# Breakdown-limited extraction current density

## Statement

Ions of mass $M$ and charge $qe$ start from rest at a plane emitter and are accelerated by a voltage $V$ across a vacuum gap of width $d$. Let the gap hold at most the voltage

$$V_b(d)=C\,d^{1/2},\tag{1}$$

where $C$ is an assumed constant of the model. Under the premises P1 to P6 below, three statements hold.

**I. Space-charge limit.** At given $V$ and $d$, the current densities $J$ of steady ion flow fill the range $0<J\le J_{\mathrm{CL}}$, where

$$J_{\mathrm{CL}}=\kappa\,\frac{V^{3/2}}{d^{2}},\qquad \kappa=\frac{4\varepsilon_0}{9}\sqrt{\frac{2qe}{M}}.\tag{2}$$

This is the Child–Langmuir law. The upper end of the range is reached when the electric field at the emitter vanishes.

**II. Smallest safe gap.** The narrowest gap that holds the voltage $V$ has the width

$$d_{\min}=\frac{V^{2}}{C^{2}}.\tag{3}$$

**III. Breakdown-limited current density.** The largest current density that any safe gap carries at the voltage $V$ is

$$\boxed{\,J_{\max}=\frac{4\varepsilon_0}{9}\sqrt{\frac{2qe}{M}}\;C^{4}\,V^{-5/2}\,}\tag{4}$$

It is reached by space-charge-limited flow in the gap $d_{\min}$. It falls as the voltage rises: doubling $V$ multiplies $J_{\max}$ by $2^{-5/2}$.

## Premises and conventions

**P1. Geometry.** The emitter is the equipotential plane $x=0$ and the extractor is the equipotential plane $x=d$. All quantities are independent of the two transverse coordinates, and the ions move along $x$. The extractor absorbs or transmits the arriving ions and returns none of them.

**P2. Steady flow.** The voltage and the flow do not depend on time. The ions form a continuous charged fluid, and none is created or lost inside the gap.

**P3. Charges.** The gap contains a single species of positive ion and no electrons or other charges. Its permittivity is that of vacuum, $\varepsilon_0$.

**P4. Motion.** The ions obey nonrelativistic mechanics in the electrostatic field of the electrodes and of their own mean charge density. No collisions and no magnetic forces act on them.

**P5. Emission.** The ions leave the emitter with zero velocity and move forward, with velocity $v>0$ for $0<x\le d$. The emitter can supply any current density for which such a flow exists.

**P6. Hold-off.** A gap is called safe at the voltage $V$ when $V\le V_b(d)$, with equality included. The constant $C$ in (1) is independent of the voltage, the gap width, the ion species and the current that flows. The width $d$ may be given any positive value.

SI units are used, so $C$ has the unit $\mathrm{V\,m^{-1/2}}$. The elementary charge $e$ is positive, the charge number $q$ is a positive integer, and $J>0$ denotes electric current per unit area in the direction of increasing $x$. A prime denotes $d/dx$.

The electrostatic potential $\phi$ has the values $\phi(0)=V>0$ and $\phi(d)=0$. The potential drop from the emitter is

$$U(x)=V-\phi(x),\qquad U(0)=0,\qquad U(d)=V.\tag{5}$$

The $x$ component of the field is $E=-\phi'=U'$, so a positive $E$ pushes the ions towards the extractor. Both $U$ and $E$ are taken to be continuous on $0\le x\le d$. The fields at the emitter and at the extractor are written $E_0$ and $E_d$.

## Proof

### Step 1. Charge and energy conservation

Let $\rho(x)$ be the charge density. By P1 and P2 the continuity equation reduces to $(\rho v)'=0$. The current density

$$J=\rho v\tag{6}$$

therefore has the same value on every plane of the gap.

In a steady flow the acceleration of an ion is $v\,v'$, so by P4 its equation of motion is $Mv\,v'=qeU'$. Both sides are derivatives with respect to $x$. Integration from the emitter, where $v=0$ and $U=0$, gives $\tfrac12Mv^2=qeU$, and hence

$$v(x)=\sqrt{\frac{2qe\,U(x)}{M}},\qquad v_d=v(d)=\sqrt{\frac{2qeV}{M}}.\tag{7}$$

The positive root is taken because the ions move forward. Since $v>0$ beyond the emitter, $U>0$ for $0<x\le d$.

### Step 2. The equation for the potential

By P3, Poisson's equation is $\phi''=-\rho/\varepsilon_0$, which by (5) reads $U''=\rho/\varepsilon_0$. Equations (6) and (7) express the charge density through the potential drop, so that

$$U''=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2qe}}\;U^{-1/2}=\frac{4J}{9\kappa}\,U^{-1/2}.\tag{8}$$

The second form follows from the definition of $\kappa$ in (2). Equation (8) holds for $0<x\le d$ and is to be solved with the boundary values (5).

### Step 3. Monotonicity and first integral

The emitter field is the limit of $U(x)/x$ as $x\to0$ from above. This ratio is positive, so $E_0\ge0$. The right side of (8) is positive, so $U'$ increases strictly with $x$, and $U'>E_0\ge0$ beyond the emitter. Thus $U$ increases strictly from $0$ to $V$ and can replace $x$ as the variable of integration. The field is largest at the extractor.

Multiplying (8) by $2U'$ turns both sides into derivatives:

$$\left(U'^{\,2}\right)'=\frac{8J}{9\kappa}\,U^{-1/2}\,U'=\frac{16J}{9\kappa}\left(U^{1/2}\right)'.$$

Integration from the emitter, with $U(0)=0$ and $U'(0)=E_0$, gives

$$U'^{\,2}=E_0^2+\frac{16J}{9\kappa}\,U^{1/2}.\tag{9}$$

Define the dimensionless position, potential drop, current density and electrode fields by

$$\xi=\frac xd,\qquad u=\frac UV,\qquad j=\frac{Jd^2}{\kappa V^{3/2}},\qquad s=\frac{E_0d}{V},\qquad p=\frac{E_dd}{V}.\tag{10}$$

Dividing (9) by $V^2/d^2$ and taking the positive root, as the monotonicity of $U$ requires, gives

$$\frac{du}{d\xi}=\sqrt{s^2+\tfrac{16}{9}\,j\,u^{1/2}}.\tag{11}$$

As $\xi$ runs from $0$ to $1$, so does $u$. Separation of the variables in (11) therefore yields the condition

$$\int_0^1\frac{du}{\sqrt{s^2+\tfrac{16}{9}\,j\,u^{1/2}}}=1.\tag{12}$$

Every flow that obeys the premises satisfies (12). Conversely, let $j>0$ and $s\ge0$ satisfy (12). The same integral taken from $0$ to $u$ defines a strictly increasing function $\xi(u)$ that runs from $0$ to $1$. Its inverse obeys (11) and has the required boundary values, and differentiating the square of (11) leads back to (8). Steady flows thus correspond one to one to the solutions $(j,s)$ of (12).

### Step 4. The upper bound on the current

Dropping $s^2$ from the square root in (12) cannot decrease the integrand. Hence

$$1\le\frac{3}{4\sqrt j}\int_0^1u^{-1/4}\,du=\frac{3}{4\sqrt j}\cdot\frac43=\frac{1}{\sqrt j}.\tag{13}$$

It follows that $j\le1$, which by (10) is $J\le J_{\mathrm{CL}}$. For $s>0$ the integrand of (12) is strictly smaller than the one in (13) at every $u>0$, so $j<1$. For $s=0$ the two integrands coincide, so $j=1$. The largest current density is therefore the one at which the space charge reduces the emitter field to zero.

### Step 5. Every smaller current is possible

The integral in (12) can be evaluated for any $s\ge0$. Put $b=16j/9$ and substitute the dimensionless local field $w=(s^2+b\,u^{1/2})^{1/2}$. Then

$$u=\frac{(w^2-s^2)^2}{b^2},\qquad du=\frac{4w\,(w^2-s^2)}{b^2}\,dw.$$

The variable $w$ runs from $s$ at the emitter to $p$ at the extractor, and $b=p^2-s^2$. The integral becomes

$$\frac{4}{b^2}\int_s^p(w^2-s^2)\,dw=\frac{4\,(p^3-3s^2p+2s^3)}{3b^2}=\frac{4\,(p+2s)}{3\,(p+s)^2}.$$

The last equality uses $p^3-3s^2p+2s^3=(p-s)^2(p+2s)$ and $b^2=(p-s)^2(p+s)^2$.

With $y=p+s$, condition (12) is now the quadratic equation $3y^2-4y-4s=0$. Its positive root is $y=\tfrac23(1+r)$, where $r=\sqrt{1+3s}$. Since $s=(r^2-1)/3$, the relations $p=y-s$ and $b=y\,(y-2s)$ give

$$p=\frac{4-(r-1)^2}{3},\qquad j=\frac{(1+r)^2(2-r)}{4}=\frac{2+3r-r^3}{4}.\tag{14}$$

In terms of the emitter field, the second relation reads

$$j=\frac12+\frac{(2-3s)\sqrt{1+3s}}{4}.\tag{15}$$

By (14), a positive current requires $r<2$, that is, $s<1$. The derivative $dj/dr=\tfrac34(1-r^2)$ is negative for $r>1$. Hence $j$ decreases continuously and strictly from $1$ to $0$ as $s$ increases from $0$ to $1$. Each $j$ with $0<j\le1$ belongs to a unique emitter field and, by Step 3, to a unique flow. Together with Step 4 this proves statement I.

The first relation in (14) also gives $1<p\le\tfrac43$. The field at the extractor thus exceeds the mean field $V/d$ by a factor of at most $4/3$.

### Step 6. The flow at the space-charge limit

For $s=0$ and $j=1$, equation (11) is $du/d\xi=\tfrac43u^{1/4}$. Separating the variables gives $u^{3/4}=\xi$. The potential drop follows directly, the field by differentiation, the velocity from (7), and the charge density from $\rho=\varepsilon_0U''$:

$$U=V\xi^{4/3},\qquad E=\frac{4V}{3d}\,\xi^{1/3},\qquad v=v_d\,\xi^{2/3},\qquad \rho=\frac{4\varepsilon_0V}{9d^2}\,\xi^{-2/3}.\tag{16}$$

Both $\rho$ and $1/v$ diverge at the emitter as $\xi^{-2/3}$, which is integrable. The charge in the gap per unit area, $\sigma$, and the transit time of an ion, $\tau$, are therefore finite:

$$\sigma=\int_0^d\rho\,dx=\frac{4\varepsilon_0V}{3d},\qquad \tau=\int_0^d\frac{dx}{v}=\frac{3d}{v_d}.\tag{17}$$

Integrating $\rho=J/v$ across the gap shows that $\sigma=J\tau$. With (17) this gives $J=4\varepsilon_0Vv_d/(9d^2)$, which is (2) with the final velocity (7) written out as a factor.

### Step 7. The best safe gap

By P6 a gap is safe when $V\le Cd^{1/2}$. Both sides are positive, so squaring preserves the inequality, and the condition is equivalent to $d\ge V^2/C^2$. This proves statement II.

At fixed $V$ the limit $J_{\mathrm{CL}}$ decreases strictly with $d$. Every steady flow in a safe gap therefore obeys

$$J\le\kappa\,\frac{V^{3/2}}{d^2}\le\kappa\,\frac{V^{3/2}}{d_{\min}^2}=\kappa\,V^{3/2}\,\frac{C^4}{V^4}=\kappa\,C^4\,V^{-5/2}.\tag{18}$$

The first inequality becomes an equality for $E_0=0$, and by P5 the emitter can supply the corresponding current. The second becomes an equality for $d=d_{\min}$, which by P6 is safe whatever current flows. Both conditions can be met together, so the right side of (18) is attained and is the maximum. Inserting $\kappa$ from (2) gives (4), and its logarithmic derivative is $d\ln J_{\max}/d\ln V=-5/2<0$. This proves statement III. ∎

## Consequences

### Origin of the exponent

In the smallest safe gap the mean field is $V/d_{\min}=C^2/V$, which decreases as the voltage rises. Putting $d=d_{\min}$ in (16) and (17) gives

$$E_d=\frac{4C^2}{3V},\qquad \sigma=\frac{4\varepsilon_0C^2}{3V},\qquad \tau=\frac{3V^2}{C^2v_d}.\tag{19}$$

The charge in transit per unit area falls as $V^{-1}$. The gap widens as $V^2$ while the final velocity grows as $V^{1/2}$, so the transit time grows as $V^{3/2}$. The quotient $J_{\max}=\sigma/\tau$ combines these two factors into $V^{-5/2}$.

### Operation with a voltage margin

Let $\beta=V/V_b(d)$ be the fraction of the hold-off voltage that is applied, so that a safe gap has $0<\beta\le1$. Solving this definition for $d$ and inserting the result in (10) gives

$$d=\frac{d_{\min}}{\beta^2},\qquad J=j\,\beta^4J_{\max}.\tag{20}$$

The factor $j$ measures how close the flow is to the space-charge limit, and the factor $\beta^4$ is the reduction caused by the voltage margin. A margin $\beta$ thus has the same effect on the attainable density as replacing $C$ by $\beta C$. By (4), keeping $J_{\max}$ unchanged while the voltage is doubled requires $C$ to rise by the factor $2^{5/8}$.

### A fixed gap and an adjustable gap

In a gap of fixed width $d_0$, the limit (2) rises as $V^{3/2}$ until the voltage reaches $V_*=Cd_0^{1/2}$. At that voltage the density is

$$J_*=\kappa\,C^{3/2}\,d_0^{-5/4},\tag{21}$$

which equals $J_{\max}(V_*)$. The falling curve (4) is therefore the locus of the end points of the rising curves (2), each of which belongs to a different gap width.

If P6 is supplemented by a lower limit $d\ge d_0$ on an adjustable gap, the best width is the larger of $d_0$ and $d_{\min}$. The greatest current density is then $\kappa V^{3/2}/d_0^2$ for $V\le V_*$ and $\kappa C^4V^{-5/2}$ for $V\ge V_*$. The first branch rises and the second falls, so the greatest density over all voltages is $J_*$, reached at $V_*$.

### Gap widths for a required density

Suppose that a density $J_r$ is required at the voltage $V$. Statement II bounds the gap from below, and the condition $J_r\le J_{\mathrm{CL}}$ bounds it from above:

$$\frac{V^2}{C^2}\le d\le d_{\max}=\left(\frac{\kappa V^{3/2}}{J_r}\right)^{1/2}.\tag{22}$$

The lower bound grows as $V^2$ and the upper bound as $V^{3/4}$. They meet at the voltage

$$V_{\max}=\left(\frac{\kappa C^4}{J_r}\right)^{2/5}=V\left(\frac{J_{\max}(V)}{J_r}\right)^{2/5}.\tag{23}$$

Above $V_{\max}$ no safe gap carries the required density.

### Ion flux and dose

Each ion carries the charge $qe$, so the greatest number of ions extracted per unit area and time is $\Gamma_{\max}=J_{\max}/(qe)$. At fixed voltage, (4) makes this flux proportional to $(qM)^{-1/2}$. In terms of the kinetic energy $W=qeV$ gained in the gap,

$$\Gamma_{\max}=\frac{4\varepsilon_0}{9}\sqrt{\frac2M}\;(qe)^2\,C^4\,W^{-5/2}.\tag{24}$$

At equal mass and energy, the bound for doubly charged ions is thus four times that for singly charged ions. They need half the voltage, and their smallest safe gap is a quarter as wide.

Let all ions from an area $A$ of the emitter be spread uniformly over a target of area $A_t$. The dose $D$, defined as the number of incident ions per unit target area, is then delivered in the time

$$t_D=\frac{qe\,D\,A_t}{J\,A}\ge\frac{qe\,D\,A_t}{J_{\max}\,A}.\tag{25}$$

For a given ion, dose and pair of areas, the shortest time grows as $V^{5/2}$. If the emitting area is instead scaled with the gap as $A=a\,d^2$, with a fixed number $a$, the space-charge-limited current is $J_{\mathrm{CL}}A=a\,\kappa V^{3/2}$. This current is independent of $C$ and rises with voltage, because in the smallest safe gap the area grows as $V^4$ while the density falls as $V^{-5/2}$.

### Other hold-off exponents

Replace (1) by $V_b=C_nd^{\,n}$, with positive constants $C_n$ and $n$, and keep the other premises. Steps 1 to 6 do not use the hold-off law and remain valid. Step 7 now gives $d_{\min}=(V/C_n)^{1/n}$ and

$$J_{\max}=\kappa\,C_n^{2/n}\,V^{\,3/2-2/n}.\tag{26}$$

The exponent of $V$ is negative for $n<4/3$, zero for $n=4/3$ and positive for $n>4/3$. The choice $n=1/2$ returns (4). The choice $n=1$, which is a fixed limit on the mean field, gives a density that falls as $V^{-1/2}$.

## Numerical illustration: As⁺ extracted at 80 kV

Take As⁺ ions with $q=1$ and a mass of 74.92 amu, extracted at 80 kV. The model gap is assumed to hold 20 kV at a width of 1 mm, which by (1) fixes $C^2$ at 400 kV²/mm. Every limit below rests on this assumed value and is a result for the model gap.

By (7) the ions reach the extractor with a velocity of 454 km/s. By (3) the smallest safe gap is 16 mm, in which the mean field is 5 kV/mm. Equation (4), written with the final velocity, is

$$J_{\max}=\frac{4\varepsilon_0}{9}\,v_d\,\frac{C^4}{V^3},$$

and gives a breakdown-limited current density of **55.8 mA/cm²**. The corresponding flux is 3.48 × 10¹⁷ ions per cm² per second.

By (19) the field at the extractor is 6.67 kV/mm, the charge in transit is 5.90 nC/cm², and the transit time is 106 ns. The quotient of the last two reproduces $J_{\max}$. For the same ion and the same $C$, half and twice the voltage give the following limits.

| $V$ (kV) | $d_{\min}$ (mm) | $V/d_{\min}$ (kV/mm) | $J_{\max}$ (mA/cm²) |
|---|---|---|---|
| 40 | 4 | 10 | 316 |
| 80 | 16 | 5 | 55.8 |
| 160 | 64 | 2.50 | 9.87 |

Each doubling of the voltage widens the gap fourfold and divides the density by 5.66.

Now require a density of 20 mA/cm² at 80 kV. By (22) the gap must lie between 16 mm and 26.7 mm. By (23) this interval shrinks to a point at 121 kV, so the required density cannot be reached at the highest voltage in the table.

The current density $J_{\max}$ is plotted against the voltage for As⁺ with $C^2$ fixed at 400 kV²/mm, together with the limits $J_{\mathrm{CL}}$ of two fixed gaps, 16 mm and 26.7 mm wide. Each rising curve belongs to a safe gap only up to the voltage at which it meets the falling curve $J_{\max}$. The wider gap just reaches the required density $J_r$ at 80 kV, and $J_{\max}$ itself drops below $J_r$ beyond 121 kV.

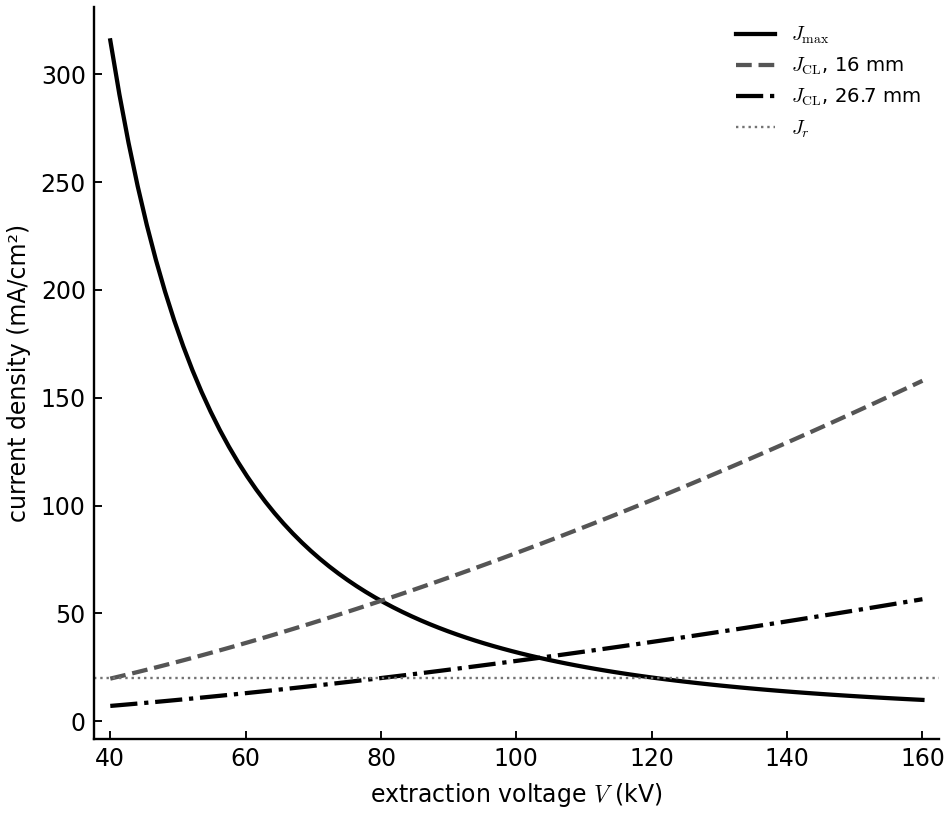

Choose a margin $\beta$ of 0.8. By (20) the gap is then 25 mm, inside the allowed interval, and its space-charge limit is 22.9 mA/cm². The required density corresponds to a value of $j$ of 0.875. Solving (15) gives a value of $s$ of 0.306, so the field at the emitter is 0.979 kV/mm. By (14) the field at the extractor is 4.11 kV/mm.

An emitting area of 0.5 cm² supplies a current of 10 mA at this operating point. Spread uniformly over a wafer of diameter 300 mm, it delivers a dose of 5 × 10¹⁵ ions per cm² in 56.6 s, by (25). The shortest time that any safe gap allows for the same dose, areas and voltage is 20.3 s.